# Optimal tile size for rigorous domain decomposition

A large square mask clip is cut into square tiles, and each tile is solved rigorously with a guard of width $g$ on every side. If the solver's run time grows as the cube of the number of lateral harmonics, the total run time is least when the core side $c$ of a tile equals the guard width:

$$c_{\rm opt}=g .$$

The solved tile then has side $3g$, of which the core takes one third. Two derivations follow, one by differentiation and one by pure algebra. The worked case is a guard of 200 nm on a clip of side 10000 nm.

## Setup and conventions

All lengths are measured on the mask.

- The clip is a square of side $L$.
- The **core** of a tile is a square of side $c$. The cores cover the clip without gaps or overlap.
- The **guard** is a frame of width $g$ around the core. It contains the true neighbouring pattern. At the clip edge it contains the known pattern outside the clip, so edge tiles have the same size as inner tiles.
- The **solved tile** is the core with its guard. Its side is $P=c+2g$.

The modal solver continues the solved tile periodically with period $P$ in both lateral directions. The field is kept in the core and discarded in the guard. The cores of two adjacent periodic copies are therefore separated by $2g$.

The guard width is fixed beforehand by the accuracy demanded of the field in the core. It does not change with $c$. This premise turns the choice of tile size into a problem with one variable.

## From harmonics to total cost

In each layer of the mask, the lateral dependence of the field is expanded in harmonics

$$\exp\!\left[\frac{2\pi i\,(jx+ly)}{P}\right],\qquad |j|\le M,\quad |l|\le M ,$$

apart from a common phase factor set by the direction of incidence. The harmonic of order $M$ has the period $P/M$. Equal lateral resolution in tiles of different size requires the same finest period $\Lambda$ in all of them, so

$$M=\frac{P}{\Lambda}.$$

There are $2M+1$ orders in each direction. Keeping the term that grows with $P$ gives the number of harmonics

$$N=(2M)^2=\frac{4P^2}{\Lambda^2}.$$

The omitted 1 is restored in a later section, where its effect on the optimum is derived.

Let one tile take the time $KN^3$. The constant $K$ contains the number of layers and the speed of the computer, and it is the same for all tiles. With $P=c+2g$,

$$t_{\rm tile}=KN^3=\frac{4^3K}{\Lambda^6}\,(c+2g)^6 .$$

The number of tiles is the clip area divided by the core area, $L^2/c^2$. The total time is the product:

$$T(c)=\frac{4^3KL^2}{\Lambda^6}\,S(c),\qquad S(c)=\frac{(c+2g)^6}{c^2}.$$

The prefactor does not depend on $c$. Minimising $T$ is the same task as minimising $S$ over $c>0$.

The two powers have separate origins. The sixth power is the cube of an area, because the harmonic count grows with the area of the solved tile. The second power in the denominator is the area of the core, because the core is the part of the clip that a tile finishes.

## Route 1: balance of logarithmic slopes

Since $S$ is positive, it rises and falls together with its logarithm

$$\ln S=6\ln(c+2g)-2\ln c .$$

Differentiate with respect to $c$ at fixed $g$:

$$\frac{d\ln S}{dc}=\frac{6}{c+2g}-\frac{2}{c}.$$

Bring both terms to a common denominator:

$$\frac{d\ln S}{dc}=\frac{6c-2(c+2g)}{c(c+2g)}=\frac{4(c-g)}{c(c+2g)} .$$

The denominator is positive for every $c>0$. The sign of the slope is therefore the sign of $c-g$:

- for $c<g$ the cost falls as the core grows;
- for $c=g$ the slope is zero;
- for $c>g$ the cost rises as the core grows.

A function that falls up to $c=g$ and rises from there on has its global minimum at $c=g$, and it has no other minimum. No second derivative is needed for this conclusion.

The same step can be read as a balance. Enlarge the core by a small fraction $\delta=dc/c$. The time per tile then grows by the fraction

$$\frac{6c}{c+2g}\,\delta ,$$

while the number of tiles drops by the fraction $2\delta$. The two changes cancel when

$$\frac{c}{c+2g}=\frac13 ,$$

which again gives $c=g$. In a smaller tile, the guard takes such a large share of the side that enlarging the core raises the time per tile by less than it reduces the tile count. In a larger tile, the growth of the time per tile wins.

## Route 2: an algebraic lower bound

This route uses no derivative. The cost function is a perfect square,

$$S(c)=\left[\frac{(c+2g)^3}{c}\right]^2 ,$$

and the bracket is positive. It is enough to find the smallest value of the bracket.

Measure the core from the guard width by writing $c=g+s$, where $s$ may have either sign as long as $c>0$. Then $c+2g=3g+s$, and the cube expands to

$$(3g+s)^3=27g^3+27g^2s+9gs^2+s^3 .$$

The first two terms combine to $27g^2(g+s)=27g^2c$. The last two combine to $s^2(9g+s)$. Since $s=c-g$, we have $9g+s=c+8g$, and

$$(c+2g)^3=27g^2c+(c-g)^2(c+8g).$$

Divide by $c$:

$$\frac{(c+2g)^3}{c}=27g^2+\frac{(c-g)^2(c+8g)}{c}.$$

The second term on the right is a square times a positive factor. It is zero at $c=g$ and positive at every other $c>0$. Hence

$$\frac{(c+2g)^3}{c}\ge 27g^2,\qquad S(c)\ge 3^6g^4,$$

with equality at $c=g$ and nowhere else. This proves the result a second time and supplies the minimum value as well.

The identity also gives the price of any other choice. The cost relative to the minimum is

$$\rho(c)=\frac{S(c)}{S(g)}=\left[1+\frac{(c-g)^2(c+8g)}{27g^2c}\right]^2 .$$

For $c=g(1+\varepsilon)$ with small $\varepsilon$, the fraction in the bracket tends to $\varepsilon^2/3$, so

$$\rho\simeq 1+\frac{2}{3}\varepsilon^2 .$$

The excess cost is of second order in the relative error of the core side.

## What each route assumes

Both routes start from the same cost function and share its premises:

1. The time per tile is proportional to $N^3$, with one constant for all tiles.
2. The finest retained period $\Lambda$ is the same for all tile sizes, and $N$ is proportional to the area of the solved tile.
3. The guard width is the same on every side and does not depend on $c$.
4. Every tile is solved afresh. No solution is reused for a repeated pattern.
5. The total time is the sum of the tile times. Preparing tiles and joining their fields takes no time.

The routes differ in what they add.

**Route 1** treats $c$ as a continuous variable and needs a differentiable cost. It uses the sign of the slope on both sides of $c=g$. It does not need the exponents to be 6 and 2, so it carries over directly to other power laws.

**Route 2** needs $c>0$ and $g>0$, but neither continuity nor differentiability. Its lower bound holds on any set of permitted core sides, including the discrete set $c=L/n$. In return, its expansion belongs to the cube law and has to be redone for another exponent.

Agreement of the two routes checks the minimisation. It does not check the shared premises.

## The worked case

For a guard of 200 nm the optimum core side is also 200 nm, and the solved tile has a side of 600 nm. The clip side is 50 times the guard width. This is a whole number, so the clip is covered by 50 tiles per side, or 2500 tiles in all.

To count harmonics, take an assumed finest retained period $\Lambda$ of 20 nm. This is a parameter of the model solver. The table gives $(2M+1)^2$, with the 1 included, and the relative cost $\rho$ from the formula above. In each row $M=P/\Lambda$ is a whole number.

| Tiles per side | Core side (nm) | Solved side (nm) | Harmonics per tile | Relative cost $\rho$ |
|---:|---:|---:|---:|---:|
| 1 | 10000 | 10400 | 1.08 × 10⁶ | 1.08 × 10⁴ |
| 10 | 1000 | 1400 | 19881 | 6.46 |
| 25 | 400 | 800 | 6561 | 1.40 |
| 50 | 200 | 600 | 3721 | 1 |
| 100 | 100 | 500 | 2601 | 1.34 |
| 125 | 80 | 480 | 2401 | 1.64 |

The first row is the undivided clip with a guard around it. Its relative cost is the factor saved by optimal tiling.

At the optimum, the solved area of a tile is $(3g)^2=9g^2$ and its core area is $g^2$. Eight ninths of the solved area is discarded. The run time is nevertheless least there, because a smaller discarded share requires larger tiles, and their cubic cost outweighs the area saved.

The cost stays within one tenth of its minimum for core sides from 136 nm to 290 nm. These limits are the two solutions of $\rho(c)=11/10$.

How much run time does a core side away from the optimum cost? The plot shows the relative cost $\rho$ against the core side $c$, treated as continuous, for the guard width fixed at 200 nm. The curve is flat around its minimum at $c=g$ and climbs more steeply towards small cores than towards large ones.

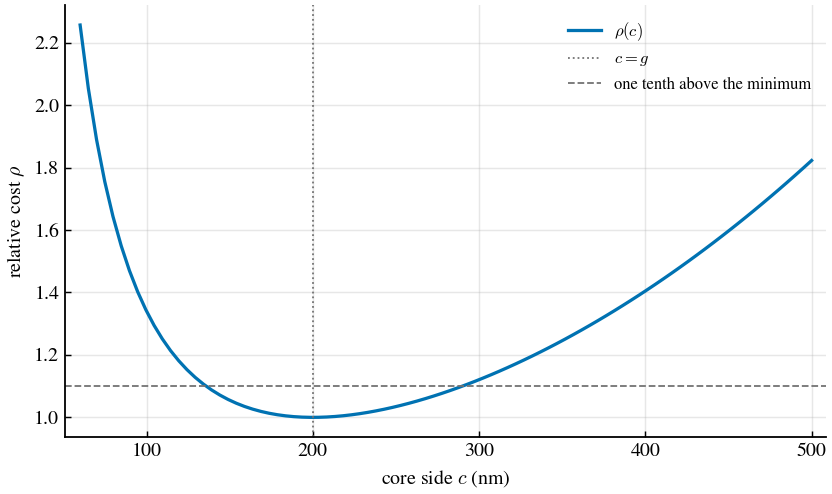

## A whole number of tiles

Equal tiles that fit the clip have $c=L/n$ with a whole number $n$ of tiles per side. When $L/g$ is whole, $n=L/g$ reaches the lower bound of Route 2 and is optimal. Otherwise two neighbouring values of $n$ have to be compared.

Insert $c=L/n$ into the cost:

$$S=\frac{n^2}{L^2}\left(\frac Ln+2g\right)^6=\frac{1}{L^2}\left[L\,n^{-2/3}+2g\,n^{1/3}\right]^6 .$$

Set $r=n^{1/3}$ and $q=(n+1)^{1/3}$. Going from $n$ to $n+1$ lowers the cost if

$$\frac{L}{q^2}+2gq<\frac{L}{r^2}+2gr .$$

Rearranging gives

$$2g(q-r)<L\,\frac{q^2-r^2}{r^2q^2},$$

and division by the positive difference $q-r$ gives the condition

$$L>L_n,\qquad L_n=\frac{2g\,r^2q^2}{r+q}.$$

The reciprocal of $L_n$ is proportional to $1/(rq^2)+1/(r^2q)$, which falls as $n$ grows. The thresholds $L_n$ therefore increase with $n$. The best tile count per side is the smallest $n$ for which $L\le L_n$.

The first threshold is $L_1=$ 1.40 $g$. A clip with a side below this value is best solved as one tile. For the worked case, the thresholds on either side of the clip are 9899 nm and 1.010 × 10⁴ nm, which confirms 50 tiles per side.

## Restoring the 1 in the harmonic count

The full number of orders per direction is

$$2M+1=\frac{2P}{\Lambda}+1=\frac{2}{\Lambda}\left[c+2\left(g+\frac{\Lambda}{4}\right)\right].$$

This has the earlier form with $g$ replaced by $g+\Lambda/4$. Both derivations apply unchanged, with $M$ treated as continuous, and give

$$c_{\rm opt}=g+\frac{\Lambda}{4}.$$

With the assumed $\Lambda$, the optimum moves to 205 nm. Keeping $c=g$ instead raises the cost by 0.041 percent under this refined count. The rule $c=g$ is the limit in which $\Lambda/g$ tends to zero.

## Other geometries and solvers

**Rectangular tiles.** Let the core sides be $c_x$ and $c_y$ and the guard widths $g_x$ and $g_y$. The harmonic count is proportional to $(c_x+2g_x)(c_y+2g_y)$, and the tile count to $1/(c_xc_y)$. The cost is proportional to

$$\frac{(c_x+2g_x)^3}{c_x}\;\frac{(c_y+2g_y)^3}{c_y}.$$

Each factor has the form treated in Route 2, so the optimum is $c_x=g_x$ and $c_y=g_y$. For equal guards, the square tile is the best rectangle.

**Line masks.** If the pattern varies in one lateral direction, the expansion needs harmonics in that direction alone. Then $N$ is proportional to $c+2g$, the number of tiles is $L/c$, and the cost is proportional to $(c+2g)^3/c$. This is the square root of $S$, so its minimum is again at $c=g$.

**Another cost exponent.** Let the time per tile be proportional to $N^p$. For square tiles the cost is proportional to $(c+2g)^{2p}/c^2$, and Route 1 gives

$$\frac{2p}{c+2g}-\frac2c=\frac{2\left[(p-1)c-2g\right]}{c(c+2g)} .$$

For $p>1$ the minimum lies at

$$c_{\rm opt}=\frac{2g}{p-1}.$$

The cube law, $p=3$, returns $c=g$. A square law, $p=2$, gives $c=2g$. For $p\le1$ the slope is negative at every $c$, and one undivided tile is cheapest.

## When memory limits the tile

A vector solver with two transverse field components per harmonic works with matrices of $2N$ rows and $2N$ columns. At an assumed storage of 16 bytes per complex entry, one such matrix for the optimal tile takes 0.886 gigabytes. For the undivided clip it takes 7.52 × 10⁴ gigabytes.

Suppose memory limits the solved side to $P_{\max}$. If $P_{\max}\ge3g$, the optimum $c=g$ is allowed. If $2g<P_{\max}<3g$, all permitted cores are smaller than $g$. Route 1 shows that the cost falls with $c$ throughout that range, so the largest permitted core, $c=P_{\max}-2g$, is best.

## Problems

**1. A wider guard.** The guard width is raised by one half, and the core is adapted to it. By what factor does the minimum total time change for the same clip, if $c$ is treated as continuous?

*Solution.* The minimum of $S$ is $3^6g^4$, and the prefactor of $T$ does not contain $g$. The time grows by $(3/2)^4=81/16$, which is a factor of 5.06. With the core left at its old side $c=g$, the new solved side would be $g+2(3g/2)=4g$, and the time would grow by $(4/3)^6$, a factor of 5.62.

**2. A fixed time per tile.** Each tile needs an additional time $t_0$ for preparation, independent of its size. In which direction does the optimum move?

*Solution.* Write the solver time as $AP^6$ with $A=4^3K/\Lambda^6$. The total time is

$$T=\frac{L^2}{c^2}\left(AP^6+t_0\right),\qquad P=c+2g .$$

Setting the derivative to zero gives $3cAP^5=AP^6+t_0$. Since $3c-P=2(c-g)$,

$$2AP^5(c-g)=t_0 .$$

The left side is positive only for $c>g$ and increases there, so there is one solution, and it lies above $g$. As an example, let $t_0$ equal the solver time $A(3g)^6$ of the tile with $c=g$. The condition becomes $2(x+2)^5(x-1)=3^6$ with $x=c/g$. Its solution is $x=$ 1.60, which for the guard of the worked case is a core side of 320 nm.